Paralinear growth of germanium oxide with GeO volatilisation: limits and scaling

Model and conventions

A germanium surface is oxidised at 575 °C in O₂ diluted with fast-flowing N₂. Let x be the thickness of the oxide, t the time, and x(0) = 0. Two processes set x. Oxidant diffuses through the film and adds oxide at the rate kp/x. Germanium leaves as GeO vapour, which removes oxide at the rate kv, counted as oxide thickness per time. Hence

dx/dt = kp/x − kv.

The premises are as follows. The temperature and the gas composition are constant. N₂ is inert. The flow keeps the O₂ fraction at the surface equal to that of the feed and carries off GeO, so that none returns. The loss rate kv does not depend on x. Both kp and kv are positive.

The constant kp is defined by the growth rate kp/x. Without loss it gives x² = 2kp t, so a parabolic constant B defined by x² = Bt equals 2kp.

Multiplication by x gives x dx/dt = kp − kv x, which is regular at x = 0. Separation of variables gives dt = x dx/(kp − kv x), and integration from zero thickness gives

t = −x/kv − (kp/kv²) ln(1 − kv x/kp).

The logarithm diverges as x approaches kp/kv, so this thickness is approached from below and is not reached in a finite time.

Dimensional analysis

The dimensions are [kp] = length²/time and [kv] = length/time. A product kp^a kv^b is a length if 2a + b = 1 and a + b = 0, hence a = 1 and b = −1. It is a time if 2a + b = 0 and a + b = −1, hence a = 1 and b = −2. The two constants therefore define one length and one time, up to pure numbers:

L = kp/kv,  τ = kp/kv².

With ξ = x/L and θ = t/τ the rate equation and its solution become

dξ/dθ = 1/ξ − 1,  θ = −ξ − ln(1 − ξ).

All films that obey the premises share this one curve. The group θ = kv² t/kp decides the regime.

The solution can be inverted. Put y = 1 − ξ. Then ln y − y = −1 − θ, or (−y) exp(−y) = −exp(−1 − θ). Since −y lies between −1 and 0, the principal branch W₀ of the Lambert function applies, and

x = L [1 + W₀(−exp(−1 − θ))].

Short times: parabolic growth

For ξ < 1 the logarithm expands to

θ = ξ²/2 + ξ³/3 + ξ⁴/4 + …

Let σ = √(2θ) and insert ξ = σ + aσ² + bσ³ + … into 2θ = σ². The terms in σ³ require 2a + 2/3 = 0, so a = −1/3. The terms in σ⁴ require a² + 2b + 2a + 1/2 = 0, so b = 1/36. Thus

ξ = σ − σ²/3 + σ³/36 + …

and, with the units restored,

x = √(2kp t) − (2/3) kv t + (√2/18) kv² t^(3/2)/√kp + …

The leading correction is two thirds of the oxide thickness lost, kv t. The rate equation shows where the other third goes. Write x = x₀ + δ with x₀ = √(2kp t). To first order in kv,

dδ/dt = −kp δ/x₀² − kv = −δ/(2t) − kv.

The solution that vanishes at t = 0 and is proportional to t is δ = −(2/3)kv t. The loss makes the film thinner, a thinner film grows faster, and this faster growth restores one third of the loss.

Long times: the limiting thickness

With ε = exp(−1 − θ), the equation for y reads y = ε exp(y). Iteration from y = ε gives

y = ε + ε² + (3/2)ε³ + …

so that

x = L [1 − ε − ε² − …],  ε = exp(−1 − kv² t/kp).

The limit is x = kp/kv, and the leading correction decays with the time constant τ. Because exp(y) > 1, the true gap y is larger than ε. The single exponential L(1 − ε) therefore overestimates the thickness at every finite time.

The regimes of each parameter

The two expansions hold for small and large θ. Since θ = kv² t/kp, a limit in any one parameter at fixed values of the others is one of these two limits.

Time t. Small t gives √(2kp t) − (2/3)kv t. Large t gives (kp/kv)(1 − ε).

Loss constant kv. Small kv gives the parabolic law with a correction linear in kv. Large kv gives (kp/kv)(1 − ε): the thickness falls as 1/kv, and the relative correction vanishes faster than any power of 1/kv.

Growth constant kp. Small kp gives (kp/kv)(1 − ε), a thickness proportional to kp. Large kp gives √(2kp t) − (2/3)kv t. Here the leading correction is independent of kp, while its share of the parabolic term, σ/3, falls as 1/√kp.

The order of limits matters for the ratio x/√(2kp t). At fixed t it tends to 1 as kv → 0. At fixed kv > 0 it tends to 0 as t → ∞.

Where the crossovers lie

The leading laws √(2kp t) and kp/kv are equal at θ = 1/2. Solved for each parameter in turn, this is

t× = kp/(2kv²),  kv× = √(kp/(2t)),  kp× = 2kv² t.

The local power of time, n = d ln x/d ln t, describes the passage between the regimes. From the rate equation,

n = θ(1 − ξ)/ξ².

Inserting the series for θ gives

n = 1/2 − Σ ξ^k/[(k + 1)(k + 2)],  k = 1, 2, 3, …

Each term of the sum grows with ξ, and at ξ = 1 the sum equals 1/2. Hence n falls steadily from 1/2 to 0 as the film grows. Its first correction at short times is −ξ/6, or −σ/6 to the same order. At long times n tends to θ exp(−1 − θ).

The powers of the rate constants follow from x = L ξ(θ), with L = kp/kv and θ = kv² t/kp:

∂ ln x/∂ ln kp = 1 − n,  ∂ ln x/∂ ln kv = 2n − 1.

The first rises from 1/2 to 1, and the second goes from 0 to −1. A thickness measured at small θ thus carries little information on kv, and one measured at large θ depends on the ratio kp/kv alone to leading order.

The monotonic fall of n also bounds the error of the leading laws. Since θ > ξ²/2 and ξ < 1, the thickness lies below the smaller of √(2kp t) and L. For θ < 1/2 the ratio x/√(2kp t) falls with time, because n < 1/2. For θ > 1/2 the ratio x/L rises. The largest relative shortfall is therefore at the crossover itself, where x/L = 1 + W₀(−exp(−3/2)) = 0.698. At all times

0.698 min(√(2kp t), L) ≤ x < min(√(2kp t), L) for t > 0.

The width of the crossover depends on the tolerance. Let the parabolic law be accepted while it exceeds x by less than a fraction η of x. To leading order √(2θ)/ξ = 1 + σ/3, so the limit is θ = 9η²/2. Let the limiting thickness be accepted once 1 − ξ < η. The solution then gives θ = η − 1 − ln η without further approximation. For η = 0.05 the leading estimate of the first limit is θ = 0.0112, the numerical root is 0.0105, and the second limit is 2.05. Between the two limits time increases by a factor of 196, and in this interval neither leading law keeps the tolerance.

A second crossover concerns the material balance. The oxide supplied by growth up to time t is G = x + kv t, expressed as thickness. Its limits are

G = √(2kp t) + kv t/3 + … at short times,
G = L + kv t − Lε − … at long times.

Parabolic supply thus turns into linear supply. The lost thickness equals the remaining thickness when θ = ξ, that is, when 2ξ + ln(1 − ξ) = 0. The ratio θ/ξ = ξ/2 + ξ²/3 + … rises steadily from zero without bound, so there is one such point, at θ = ξ = 0.797.

Initial oxide

If the film starts at x₀ < L, the same curve is entered at the time τθ₀, with θ₀ = −ξ₀ − ln(1 − ξ₀) and ξ₀ = x₀/L. For small ξ₀, θ₀ = ξ₀²/2 to leading order. Multiplying this shift by dξ/dθ gives the extra thickness at a later time,

Δx = (x₀²/2)(1/x − 1/L),

where x is the thickness without initial oxide and x₀ is small against both x and L. The memory of the initial film fades as x approaches L. Near L a small deviation u = x − L obeys du/dt = −(kp/L²)u = −u/τ, from either side. A film slightly thicker than L therefore thins towards it with the same time constant.

Scaling with dilution

Let f be the mole fraction of O₂ at fixed total pressure. Assume kp = κf, as for molecular oxidant that dissolves in proportion to its partial pressure and is consumed at the germanium interface, and assume that kv is independent of f. Then

L = κf/kv,  τ = κf/kv².

Both scales are proportional to f. For small f at fixed time the thickness is κf/kv, with the relative correction −exp(−1 − kv² t/(κf)). For large f, within f ≤ 1, it approaches √(2κft) − (2/3)kv t if θ becomes small. The crossover lies at f× = 2kv² t/κ, provided this value is below 1.

Numbers for a diluted-oxygen model

The model system has f = 0.1 and a temperature of 575 °C. The assumed parameters at this temperature are κ = 0.4 nm²/s and kv = 0.002 nm/s. All values below are results of this model. They give

kp = 0.0400 nm²/s,
L = 20 nm,
τ = 10000 s,
t× = 5000 s.

For a run of 3600 s, θ = 0.360. The successive approximations at short times are

parabolic law: 17.0 nm,
with the first correction: 12.2 nm,
with the second correction: 12.5 nm,
full solution: 12.5 nm.

The oxide lost amounts to 7.20 nm, and the total supplied is G = 19.7 nm. Lost and remaining thickness become equal at 7968 s. The local powers are n = 0.341 for time, 0.659 for kp and −0.319 for kv. For this run the dilution crossover is f× = 0.0720, below the chosen f.

An initial oxide of 2 nm adds 0.0632 nm to the thickness at the end of the run. The leading formula gives 0.0594 nm.

The next table compares the full solution with the two-term short-time form √(2kp t) − (2/3)kv t and the long-time form L(1 − ε).

t (s) | full x (nm) | short-time form (nm) | long-time form (nm)
100 | 2.70 | 2.70 | 12.7
1000 | 7.66 | 7.61 | 13.3
10000 | 16.8 | 15.0 | 17.3
40000 | 19.9 | 3.24 | 19.9

The short-time form is the closer one in the first two rows, and the long-time form in the last two. The change lies between rows on opposite sides of t×.

The oxide thickness x is plotted against time on logarithmic axes, with kp = 0.0400 nm²/s, kv = 0.002 nm/s and no initial oxide, together with the leading laws √(2kp t) and L. The full solution follows the parabolic law at short times and levels off towards L at long times. Its relative shortfall from the lower of the two laws is largest where they cross, at t×, where x is 14.0 nm.

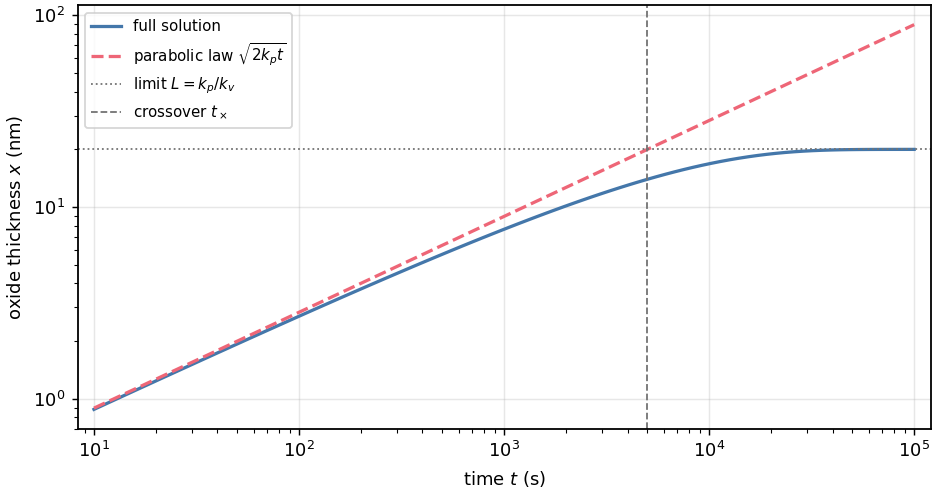

Scaling with temperature

Let kp and kv follow Arrhenius laws with activation energies Ep and Ev, at fixed f. Then, with kB the Boltzmann constant,

L ∝ exp[(Ev − Ep)/(kB T)],  τ ∝ exp[(2Ev − Ep)/(kB T)].

For Ev > Ep both scales shrink on heating: the film comes within a given fraction of its limit sooner, and the limit is thinner. At fixed time the apparent activation energy of the thickness is

E = −∂ ln x/∂(1/(kB T)) = (1 − n)Ep − (1 − 2n)Ev.

It is Ep/2 in the parabolic limit and Ep − Ev at the limiting thickness. For Ev > Ep these have opposite signs. Heating raises θ and so lowers n, and E changes from positive to negative at

n* = (Ev − Ep)/(2Ev − Ep),

which lies between 0 and 1/2. The thickness obtained in a fixed time then has one maximum as a function of temperature, provided the temperature range includes the point n = n*.

To locate it, solve n(ξ*) = n* and set θ* = −ξ* − ln(1 − ξ*). If θ is the value at a reference temperature T₀, the Arrhenius laws give

1/T* = 1/T₀ − kB ln(θ*/θ)/(2Ev − Ep).

The maximum thickness is

x* = L ξ* (θ/θ*)^n*,

with L taken at T₀.

With the assumed energies Ep = 1.5 eV and Ev = 2.5 eV, and T₀ at 575 °C, the run of 3600 s has E = 0.192 eV, so a small rise in temperature still thickens the film. The turning point has n* = 0.286, ξ* = 0.745 and θ* = 0.621. It lies at 585 °C, where the thickness is 12.7 nm. Beyond this temperature the faster loss of GeO outweighs the faster supply of oxidant, and the same run leaves a thinner oxide.